\section*{Premises and conventions}

I derive the Compton profile of a many-electron state, the Monte Carlo estimators that give it, and the kink that a jump in the momentum distribution puts into it. I use Hartree atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$, so that lengths are in Bohr radii $a_0$, momenta and wave numbers are in $1/a_0$, and a Compton profile is in $a_0$. I start from three premises.

First, there are $N$ nonrelativistic electrons with coordinates $\mathbf R=(\mathbf r_1,\dots,\mathbf r_N)$ and Hamiltonian $H=\sum_j \mathbf p_j^2/2+V(\mathbf R)$. Here $V$ is the Coulomb energy of the electrons among themselves and with fixed charges. Integrals over all electrons include the sum over spins.

Second, the system is in a real, normalised, antisymmetric ground state $\Phi$ of energy $E_0$. It is either bound in infinite space, or a gas in a periodic cube of volume $\Omega$ with a uniform neutralising background. I write the formulas for the first case. In the cube, momenta lie on the reciprocal lattice and momentum integrals become sums.

Third, the probe couples weakly to the electron density. In the first Born approximation the rate of scattering with momentum transfer $K\hat{\mathbf z}$, $K>0$, and energy transfer $\omega$ is then proportional to the dynamic structure factor per electron,
\begin{equation}
S(K,\omega)=\frac1N\sum_\nu\Big|\langle\nu|\sum_j e^{iKz_j}|\Phi\rangle\Big|^2\,\delta(\omega-E_\nu+E_0),
\label{eq:S}
\end{equation}
where $\nu$ runs over a complete set of eigenstates of $H$.

With $\tilde\Phi(\mathbf P)=(2\pi)^{-3N/2}\int d\mathbf R\,e^{-i\mathbf P\cdot\mathbf R}\Phi(\mathbf R)$, I define the momentum density and the Compton profile, both per electron, by
\begin{equation}
\rho(\mathbf p)=\int d^3p_2\cdots d^3p_N\,|\tilde\Phi(\mathbf p,\mathbf p_2,\dots,\mathbf p_N)|^2,
\qquad
J(q)=\int d^3p\,\rho(\mathbf p)\,\delta(p_z-q).
\label{eq:J}
\end{equation}
Both integrate to one, by Parseval's theorem. Because $\Phi$ is real, $\tilde\Phi(-\mathbf P)=\tilde\Phi(\mathbf P)^*$, so $\rho$ and $J$ are even.

I also need the Fourier transform of $\rho$. The operator $e^{-i\mathbf p_1\cdot\mathbf s}$ translates the first electron and leaves its spin unchanged. Writing $\mathbf R_{\mathbf s}=(\mathbf r_1-\mathbf s,\mathbf r_2,\dots,\mathbf r_N)$, I have
\begin{equation}
B(\mathbf s)=\int d^3p\,\rho(\mathbf p)\,e^{-i\mathbf p\cdot\mathbf s}
=\langle\Phi|e^{-i\mathbf p_1\cdot\mathbf s}|\Phi\rangle
=\int d\mathbf R\,\Phi(\mathbf R)\,\Phi(\mathbf R_{\mathbf s}).
\label{eq:B}
\end{equation}
This function is real, even and continuous, with $B(0)=1$. For $\mathbf s=s\hat{\mathbf z}$ the integral over $p_x$ and $p_y$ produces $J$. Hence, with the inversion valid when $B$ is integrable along that line,
\begin{equation}
B(s\hat{\mathbf z})=\int_{-\infty}^{\infty}dq\,J(q)\,e^{-iqs},
\qquad
J(q)=\frac1\pi\int_0^\infty ds\,B(s\hat{\mathbf z})\cos qs .
\label{eq:pair}
\end{equation}

\section*{The impulse limit}

A free electron with momentum component $q$ along $z$ gains the energy $K^2/2+Kq$ when it takes up the momentum $K\hat{\mathbf z}$. I therefore use $q$ in place of $\omega$ and define
\begin{equation}
J_K(q)=K\,S\big(K,\tfrac12K^2+Kq\big).
\end{equation}
To show that $J_K$ tends to $J$, I take its Fourier transform $B_K(s)=\int dq\,J_K(q)e^{-iqs}$. Since $d\omega=K\,dq$, the delta function in Eq.~\eqref{eq:S} sets $q=(E_\nu-E_0-K^2/2)/K$. With $A=H-E_0$, completeness of the states $\nu$ gives
\begin{equation}
B_K(s)=\frac1N\sum_{l,j}\langle\Phi|e^{-iKz_l}\,e^{-is(A-K^2/2)/K}\,e^{iKz_j}|\Phi\rangle .
\end{equation}
The factor $e^{iKz_j}$ commutes with $V$ and shifts $p_{jz}$ by $K$, so $e^{-iKz_j}Ae^{iKz_j}=A+Kp_{jz}+K^2/2$. Moving this factor to the left cancels the recoil energy $K^2/2$ in the exponent:
\begin{equation}
B_K(s)=\frac1N\sum_{l,j}\langle\Phi|e^{iK(z_j-z_l)}\,e^{-is(p_{jz}+A/K)}|\Phi\rangle .
\label{eq:BK}
\end{equation}

Next I bound the effect of $A/K$. Differentiating $e^{-i(s-t)(p_{jz}+A/K)}e^{-itp_{jz}}\Phi$ with respect to $t$ and integrating from $0$ to $s$ gives Duhamel's formula,
\begin{equation}
\big[e^{-is(p_{jz}+A/K)}-e^{-isp_{jz}}\big]\Phi
=-\frac iK\int_0^s dt\,e^{-i(s-t)(p_{jz}+A/K)}\,A\,e^{-itp_{jz}}\Phi .
\label{eq:duhamel}
\end{equation}
The translation commutes with the kinetic energy, and $A\Phi=0$. Therefore
\begin{equation}
A\,e^{-itp_{jz}}\Phi=V e^{-itp_{jz}}\Phi-e^{-itp_{jz}}V\Phi .
\end{equation}
Hardy's inequality, $\|u/r\|\le2\|\nabla u\|$ in three dimensions, applied to each Coulomb singularity, gives $\|Vu\|\le c_1\|\nabla u\|+c_2\|u\|$ with constants that do not depend on $u$. A translation changes neither norm on the right. The vector $Ae^{-itp_{jz}}\Phi$ thus has a norm of at most $C=2(c_1\|\nabla\Phi\|+c_2)$ for every $t$. The remaining exponential in Eq.~\eqref{eq:duhamel} is unitary, so the norm of the left side is at most $C|s|/K$.

At fixed $s$ and $N$, I may therefore drop $A/K$ from Eq.~\eqref{eq:BK} as $K\to\infty$. Each of the $N$ terms with $l=j$ becomes $B(s\hat{\mathbf z})$, because antisymmetry makes the electrons equivalent. Each term with $l\ne j$ becomes the integral of $e^{iK(z_j-z_l)}$ times the product of $\Phi$ and a translate of $\Phi$. That product is integrable by the Cauchy--Schwarz inequality, so the term vanishes by the Riemann--Lebesgue lemma. Hence $B_K(s)\to B(s\hat{\mathbf z})$ for every $s$.

Since $J_K$ is nonnegative and $B$ is continuous, L\'evy's continuity theorem turns this into
\begin{equation}
\lim_{K\to\infty}\int dq\,g(q)\,J_K(q)=\int dq\,g(q)\,J(q)
\label{eq:IA}
\end{equation}
for every bounded continuous function $g$. By the impulse approximation I mean the replacement of $J_K$ by this limit, that is, of $S(K,\omega)$ by $J(q)/K$ with $q=\omega/K-K/2$. For the gas I take this limit first and the thermodynamic limit afterwards.

\section*{Monte Carlo estimators}

Equation~\eqref{eq:B} contains the wave function at two configurations, so its estimator is a ratio of wave functions. Let $\Psi$ be a real, normalised, antisymmetric trial function that is nonzero almost everywhere, and set
\begin{equation}
w_{\mathbf s}(\mathbf R)=\frac{\Psi(\mathbf R_{\mathbf s})}{\Psi(\mathbf R)} .
\end{equation}
Variational Monte Carlo draws $\mathbf R$ from $\Psi^2$. The first two moments of the ratio are
\begin{equation}
\langle w_{\mathbf s}\rangle=\int d\mathbf R\,\Psi(\mathbf R)\Psi(\mathbf R_{\mathbf s})\equiv B_{\rm var}(\mathbf s),
\qquad
\langle w_{\mathbf s}^2\rangle=\int d\mathbf R\,\Psi(\mathbf R_{\mathbf s})^2=1,
\end{equation}
where the last step uses the translation invariance of the integral. The variance is thus finite even if $w_{\mathbf s}$ diverges at nodes of $\Psi$. The mean of $M$ independent ratios has the standard error
\begin{equation}
\sigma(\mathbf s)=\sqrt{\frac{1-B_{\rm var}(\mathbf s)^2}{M}} .
\label{eq:se}
\end{equation}

For diffusion Monte Carlo I add the premises that $\Psi$ has the sign of $\Phi$ everywhere and that the walk samples the mixed density $\Phi\Psi/\langle\Phi|\Psi\rangle$ without time-step or population bias. I average the symmetrised ratio $(w_{\mathbf s}+w_{-\mathbf s})/2$, which belongs to the real Hermitian operator $O=\cos(\mathbf p_1\cdot\mathbf s)$. Its variational mean is still $B_{\rm var}$, because that function is even. Its mixed mean is
\begin{equation}
B_{\rm mix}(\mathbf s)=\frac{\langle\Phi|O|\Psi\rangle}{\langle\Phi|\Psi\rangle} .
\label{eq:mix}
\end{equation}

To find the bias of the two means I write $\Psi=(\Phi+\epsilon\chi)/\sqrt{1+\epsilon^2}$, with $\epsilon\ge0$ and with $\chi$ real, normalised and orthogonal to $\Phi$. I set $O_{01}=\langle\Phi|O|\chi\rangle$ and $O_{11}=\langle\chi|O|\chi\rangle$, and note that $\langle\Phi|O|\Phi\rangle=B$. Substitution gives
\begin{equation}
B_{\rm mix}=B+\epsilon O_{01},
\qquad
B_{\rm var}=\frac{B+2\epsilon O_{01}+\epsilon^2O_{11}}{1+\epsilon^2} .
\end{equation}
To first order in $\epsilon$ the variational bias is twice the mixed bias. That order cancels in the extrapolated estimator $B_{\rm ext}=2B_{\rm mix}-B_{\rm var}$, for which
\begin{equation}
B_{\rm ext}-B=\frac{\epsilon^2\,(B-O_{11}+2\epsilon O_{01})}{1+\epsilon^2} .
\label{eq:ext}
\end{equation}
No matrix element of a cosine between normalised states exceeds one in magnitude, so $|B_{\rm ext}-B|\le2\epsilon^2(1+\epsilon)$ at every $\mathbf s$. The cosine transform in Eq.~\eqref{eq:pair} is linear. It carries the three estimators into profiles $J_{\rm var}$, $J_{\rm mix}$ and $J_{\rm ext}=2J_{\rm mix}-J_{\rm var}$, and the first-order bias cancels in $J_{\rm ext}$ as well, provided the transforms of $O_{01}$ and $O_{11}$ exist.

\section*{Isotropic momentum densities}

From here on I assume that $\rho$ is a function of $p=|\mathbf p|$ alone. In spherical coordinates, with $p_z=p\mu$, Eq.~\eqref{eq:J} reads
\begin{equation}
J(q)=2\pi\int_0^\infty dp\,p^2\rho(p)\int_{-1}^{1}d\mu\,\delta(p\mu-q).
\end{equation}
The inner integral equals $1/p$ if $p>|q|$, and it vanishes if $p<|q|$, since the zero of the argument then lies outside the interval. Thus
\begin{equation}
J(q)=2\pi\int_{|q|}^\infty dp\,p\,\rho(p).
\label{eq:iso}
\end{equation}
Wherever $\rho$ is continuous I can differentiate with respect to the lower limit. The factor $d|q|/dq$ turns $|q|$ back into $q$, and for either sign of $q$
\begin{equation}
J'(q)=-2\pi q\,\rho(|q|).
\label{eq:slope}
\end{equation}

I use two more consequences of isotropy. The angular average of $e^{-i\mathbf p\cdot\mathbf s}$ is $\sin(ps)/(ps)$, and the mean of $p^2$ is three times the mean of $p_z^2$. The function $B$ and the kinetic energy per electron $T$ are therefore
\begin{equation}
B(s)=\frac{4\pi}{s}\int_0^\infty dp\,p\,\rho(p)\sin ps,
\qquad
T=\frac32\int_{-\infty}^\infty dq\,q^2J(q).
\label{eq:BT}
\end{equation}

\section*{The electron gas and the jump}

I take the gas to be unpolarised and let $n(\mathbf k)$ be the mean occupation of the plane wave $\mathbf k$ for one spin direction, so that $0\le n\le1$ and $2\sum_{\mathbf k}n(\mathbf k)=N$. In the cube, Eq.~\eqref{eq:B} becomes $B(\mathbf s)=(2/N)\sum_{\mathbf k}n(\mathbf k)e^{-i\mathbf k\cdot\mathbf s}$. Orthogonality of the plane waves and the evenness of $B$ give
\begin{equation}
n(\mathbf k)=\frac{N}{2\Omega}\int_\Omega d^3s\,B(\mathbf s)\cos(\mathbf k\cdot\mathbf s).
\end{equation}
The variational estimator of $n(\mathbf k)$ is thus the mean of $(N/2)\,w_{\mathbf s}\cos(\mathbf k\cdot\mathbf s)$, with $\mathbf s$ drawn uniformly from the cube.

I define $k_F$ through the density, $N/\Omega=k_F^3/(3\pi^2)$. As a premise for the thermodynamic limit I assume that the occupations tend to an isotropic function $n(k)$ with the same normalisation. I assume further that $n$ is continuously differentiable on either side of $k_F$, that $kn(k)$ vanishes at infinity, and that the derivative of $kn(k)$ is absolutely integrable on both sides. The one-sided limits at $k_F$ then exist, and I define the jump as
\begin{equation}
Z=n(k_F^-)-n(k_F^+).
\end{equation}

In this limit a sum over $\mathbf k$ becomes $\Omega(2\pi)^{-3}\int d^3k$. Counting both spins and dividing by $N$, I obtain
\begin{equation}
\rho(k)=\frac{2\Omega}{(2\pi)^3N}\,n(k)=\frac{3}{4\pi k_F^3}\,n(k).
\label{eq:rhogas}
\end{equation}
Inserting this in Eq.~\eqref{eq:iso} gives the profile per electron,
\begin{equation}
J(q)=\frac{3}{2k_F^3}\int_{|q|}^\infty dk\,k\,n(k).
\label{eq:gas}
\end{equation}
To check the prefactor I integrate over $q$ and exchange the order of integration. At fixed $k$ the variable $q$ covers an interval of length $2k$, so $\int J\,dq=(3/k_F^3)\int_0^\infty k^2n\,dk$. By Eq.~\eqref{eq:rhogas} this is $\int\rho\,d^3k=1$.

Free electrons fill the lowest plane waves, so $n=1$ below $k_F$ and $n=0$ above, with $Z=1$. The integral in Eq.~\eqref{eq:gas} is then $(k_F^2-q^2)/2$ for $|q|\le k_F$, and the profile is an inverted parabola:
\begin{equation}
J_0(q)=\frac{3\,(k_F^2-q^2)}{4k_F^3}\quad\text{for }|q|\le k_F,
\qquad J_0(q)=0\quad\text{for }|q|>k_F .
\label{eq:free}
\end{equation}

For general $n$ the integrand of Eq.~\eqref{eq:gas} is bounded near $k_F$, so $J$ is continuous there. Its slope follows from Eqs.~\eqref{eq:slope} and \eqref{eq:rhogas}:
\begin{equation}
J'(q)=-\frac{3q}{2k_F^3}\,n(|q|),
\qquad
J'(k_F^\pm)=-\frac{3}{2k_F^2}\,n(k_F^\pm).
\end{equation}
Subtracting the inner slope from the outer one gives the result I am after,
\begin{equation}
J'(k_F^+)-J'(k_F^-)=\frac{3Z}{2k_F^2} .
\label{eq:jump}
\end{equation}
For $Z>0$ the slope jumps upward: the profile falls more steeply just inside $k_F$ than just outside. Since $J'$ is odd, it has the same upward jump as $q$ increases through $-k_F$. For free electrons the slope goes from $-3/(2k_F^2)$ to zero, in agreement with Eq.~\eqref{eq:free}.

I can isolate the kink by writing $n(k)=Z\,\theta(k_F-k)+n_c(k)$, where $\theta$ is the unit step and $n_c$ is continuous by the definition of $Z$. Equation~\eqref{eq:gas} is linear in $n$, so $J=ZJ_0+J_c$ with $J_c$ continuously differentiable. The whole kink belongs to the term $ZJ_0$, whatever the shape of $n_c$.

The corner at $q=k_F$ is sharpest for free electrons, has half the change of slope at $Z=1/2$, and disappears at $Z=0$. To draw these profiles, as $k_FJ$ against $q/k_F$ at a fixed density, I assume for illustration a Gaussian $n_c\propto e^{-k^2/k_F^2}$ that holds the fraction $1-Z$ of the electrons. Equation~\eqref{eq:gas} then gives $k_FJ_c=(1-Z)\,e^{-q^2/k_F^2}/\sqrt\pi$, which passes smoothly through $k_F$ and supplies the whole tail beyond it.

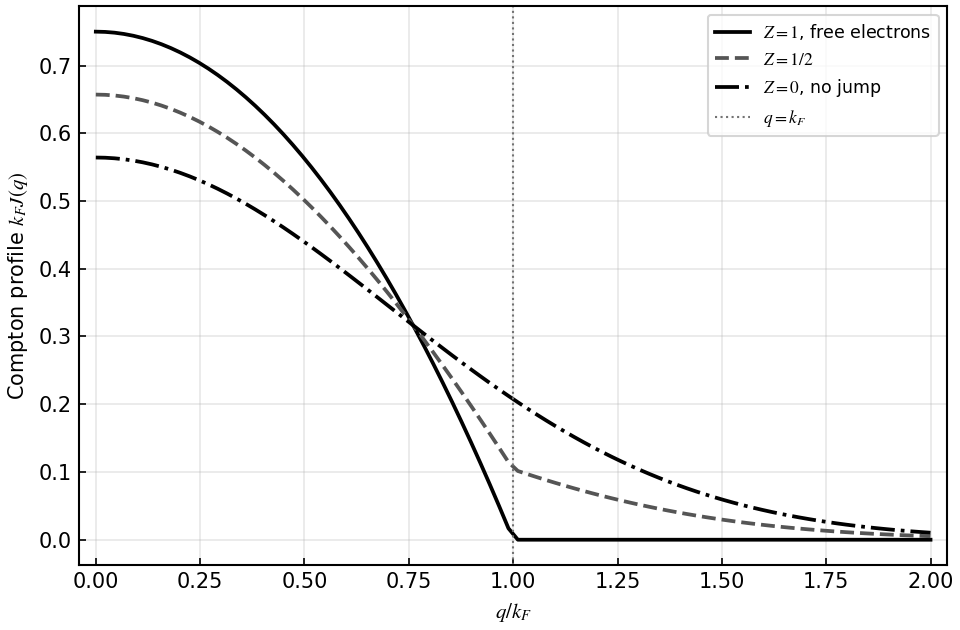

\section*{The jump as seen by the estimator}

The sampled quantity is $B(s)$, so I also want to locate $Z$ in that function. With $f(k)=kn(k)$, Eqs.~\eqref{eq:BT} and \eqref{eq:rhogas} give
\begin{equation}
B(s)=\frac{3}{k_F^3s}\int_0^\infty dk\,f(k)\sin ks .
\end{equation}
I integrate by parts separately below and above $k_F$. The boundary terms at zero and at infinity vanish because $f$ does. The two at $k_F$ add up to $-k_FZ\cos(k_Fs)/s$. Therefore
\begin{equation}
s^2B(s)=-\frac{3Z}{k_F^2}\cos k_Fs+h(s),
\qquad
h(s)=\frac{3}{k_F^3}\int_0^\infty dk\,f'(k)\cos ks,
\label{eq:tail}
\end{equation}
where $f'$ is the ordinary derivative on each side. It is absolutely integrable by premise, so $h$ is bounded and, by the Riemann--Lebesgue lemma, tends to zero at large $s$. The jump thus appears as an oscillation of $B$ with amplitude $3Z/(k_Fs)^2$. The same equation shows that $B$ is integrable, as the inversion in Eq.~\eqref{eq:pair} requires. For free electrons $f'=1$ below $k_F$ and $f'=0$ above, which gives $B=3(\sin x-x\cos x)/x^3$ with $x=k_Fs$.

Suppose now that I know $B$ up to a distance $L$ and form the truncated profile
\begin{equation}
J_L(q)=\frac1\pi\int_0^L ds\,B(s)\cos qs .
\end{equation}
The range is finite, so I can differentiate under the integral any number of times, and $J_L$ has no kink at any finite $L$. The jump shows instead in the growth of the curvature at $k_F$. Two derivatives and Eq.~\eqref{eq:tail} give
\begin{equation}
J_L''(k_F)=\frac{3Z}{\pi k_F^2}\left(\frac L2+\frac{\sin2k_FL}{4k_F}\right)
-\frac1\pi\int_0^L ds\,h(s)\cos k_Fs .
\end{equation}
Because $h$ is bounded and tends to zero, the last integral divided by $L$ vanishes as $L\to\infty$. Hence $J_L''(k_F)/L\to3Z/(2\pi k_F^2)$, or
\begin{equation}
Z=-\lim_{L\to\infty}\frac{2k_F^2}{3L}\int_0^L ds\,s^2B(s)\cos k_Fs .
\label{eq:Z}
\end{equation}

Equation~\eqref{eq:se} fixes the cost of resolving the oscillation. For $\Psi=\Phi$ and $Z>0$, and in the thermodynamic limit, the standard error at distance $s$ equals the amplitude $3Z/(k_Fs)^2$ when
\begin{equation}
M=\frac{(1-B^2)\,(k_Fs)^4}{9Z^2} .
\end{equation}
Since $B\to0$, the required number of independent single-electron ratios grows as the fourth power of the distance.

\section*{The hydrogen atom as a bound-state check}

For one electron and a fixed proton, $H=-\nabla^2/2-1/r$. I use the normalised functions
\begin{equation}
\psi_\zeta(r)=\sqrt{\zeta^3/\pi}\;e^{-\zeta r},
\qquad
H\psi_\zeta=\Big(-\frac{\zeta^2}{2}+\frac{\zeta-1}{r}\Big)\psi_\zeta ,
\end{equation}
with $\zeta>0$. The function $\psi_1$ is a nodeless eigenfunction, so it is the ground state $\Phi$, with $E_0=-1/2$. I take $\Psi=\psi_\zeta$ as the trial function. Both are positive, which satisfies the sign premise of the mixed estimator.

My first route to the profile goes through momentum space. After the angular integration the Fourier transform is
\begin{equation}
\phi_\zeta(p)=\sqrt{\frac2\pi}\,\frac1p\int_0^\infty dr\,r\,\psi_\zeta(r)\sin pr
=\frac{2\sqrt2\,\zeta^{5/2}}{\pi(\zeta^2+p^2)^2},
\end{equation}
where I used $\int_0^\infty re^{-\zeta r}\sin pr\,dr=2\zeta p/(\zeta^2+p^2)^2$. I put $\rho=\phi_\zeta^2$ into Eq.~\eqref{eq:iso}. The antiderivative of $p(\zeta^2+p^2)^{-4}$ is $-(\zeta^2+p^2)^{-3}/6$, so the variational profile and, at $\zeta=1$, the ground-state profile are
\begin{equation}
J_{\rm var}(q)=\frac{8\zeta^5}{3\pi(\zeta^2+q^2)^3},
\qquad
J(q)=\frac{8}{3\pi(1+q^2)^3} .
\label{eq:H}
\end{equation}

My second route follows the estimator. The mean of $w_{\mathbf s}$ in the ground state is the overlap of two copies of $\psi_1$ a distance $s$ apart. I use prolate spheroidal coordinates, $r+|\mathbf r-\mathbf s|=s\xi$ and $r-|\mathbf r-\mathbf s|=s\eta$, whose volume element after the azimuthal integration is $(\pi s^3/4)(\xi^2-\eta^2)\,d\xi\,d\eta$. Then
\begin{equation}
B(s)=\frac{s^3}{4}\int_1^\infty d\xi\int_{-1}^1d\eta\,(\xi^2-\eta^2)\,e^{-s\xi}
=e^{-s}\Big(1+s+\frac{s^2}{3}\Big).
\label{eq:BH}
\end{equation}
Rescaling lengths gives $B_{\rm var}(s)=B(\zeta s)$. I insert Eq.~\eqref{eq:BH} in Eq.~\eqref{eq:pair} and use the real part of $\int_0^\infty s^me^{-(1-iq)s}ds=m!/(1-iq)^{m+1}$ for $m=0,1,2$:
\begin{equation}
\pi J(q)=\frac{1}{1+q^2}+\frac{1-q^2}{(1+q^2)^2}+\frac{2\,(1-3q^2)}{3(1+q^2)^3}
=\frac{8}{3(1+q^2)^3} .
\end{equation}
The two routes agree.

The substitution $q=\tan\vartheta$ shows that the integrals of $(1+q^2)^{-3}$ and $q^2(1+q^2)^{-3}$ over the real line are $3\pi/8$ and $\pi/8$. Thus $J$ integrates to one, and Eq.~\eqref{eq:BT} gives $T=1/2=-E_0$, as the virial theorem for a Coulomb bound state demands. The slope $J'=-16q/[\pi(1+q^2)^4]$ is continuous, as Eq.~\eqref{eq:slope} requires for a continuous $\rho$. Correspondingly $s^2B(s)$ decays exponentially, and the limit in Eq.~\eqref{eq:Z} is zero for any wave number put in place of $k_F$.

It remains to find the mixed profile. The overlap of the two states is
\begin{equation}
\Lambda=\langle\psi_1|\psi_\zeta\rangle=4\zeta^{3/2}\int_0^\infty dr\,r^2e^{-(1+\zeta)r}
=\frac{8\zeta^{3/2}}{(1+\zeta)^3}=\frac{1}{\sqrt{1+\epsilon^2}} .
\end{equation}
Written in momentum space, Eq.~\eqref{eq:mix} is the Fourier transform of the isotropic density $\phi_1\phi_\zeta/\Lambda$, so Eq.~\eqref{eq:iso} applies to that density. I set $a=1+q^2$, $b=\zeta^2+q^2$ and $d=a-b=1-\zeta^2$, and substitute $u=p^2-q^2$. For $\zeta\ne1$,
\begin{equation}
J_{\rm mix}(q)=\frac{\zeta(1+\zeta)^3}{\pi}\int_0^\infty\frac{du}{(u+a)^2(u+b)^2}
=\frac{\zeta(1+\zeta)^3}{\pi d^2}\Big(\frac1a+\frac1b-\frac2d\ln\frac ab\Big).
\label{eq:Hmix}
\end{equation}
The last step follows by squaring the partial fractions $[(u+b)^{-1}-(u+a)^{-1}]/d$ and integrating term by term.

\section*{Numerical illustration}

I take an assumed trial exponent $\zeta=0.9$, for which $\Lambda=0.9958$ and $\epsilon=0.0914$. The biases below belong to this model trial function. In the table, $q$ is in $1/a_0$ and the profiles are in $a_0$. The column $J$ comes from Eq.~\eqref{eq:H}, and the next one from numerical quadrature of Eq.~\eqref{eq:pair} with Eq.~\eqref{eq:BH}. The last three are the expectation values of the estimators, from Eqs.~\eqref{eq:H} and \eqref{eq:Hmix}.

\begin{center}
\begin{tabular}{cccccc}
\hline
$q$ & $J$ & $J$ from $B$ & $J_{\rm var}$ & $J_{\rm mix}$ & $J_{\rm ext}$\\
\hline
0 & 0.84883 & 0.84883 & 0.94314 & 0.89549 & 0.84783\\
0.5 & 0.43460 & 0.43460 & 0.42084 & 0.42857 & 0.43631\\
1 & 0.10610 & 0.10610 & 0.08453 & 0.09503 & 0.10553\\
\hline
\end{tabular}
\end{center}

At each listed momentum the mixed value lies closer to $J$ than the variational one, and the extrapolated value lies closer still. At $q=0$ the variational profile is too high by 11.1\% and the mixed profile by 5.5\%, about half as much. The extrapolated profile, from which the first-order bias has cancelled as in Eq.~\eqref{eq:ext}, is too low by 0.12\%.

At a displacement of 2 $a_0$ the ground state has $B=0.586$, while the trial function gives $B_{\rm var}=0.641$. A single ratio has the standard deviation 0.767 there. By Eq.~\eqref{eq:se}, the standard error falls below the variational bias at this displacement once I average 196 independent ratios.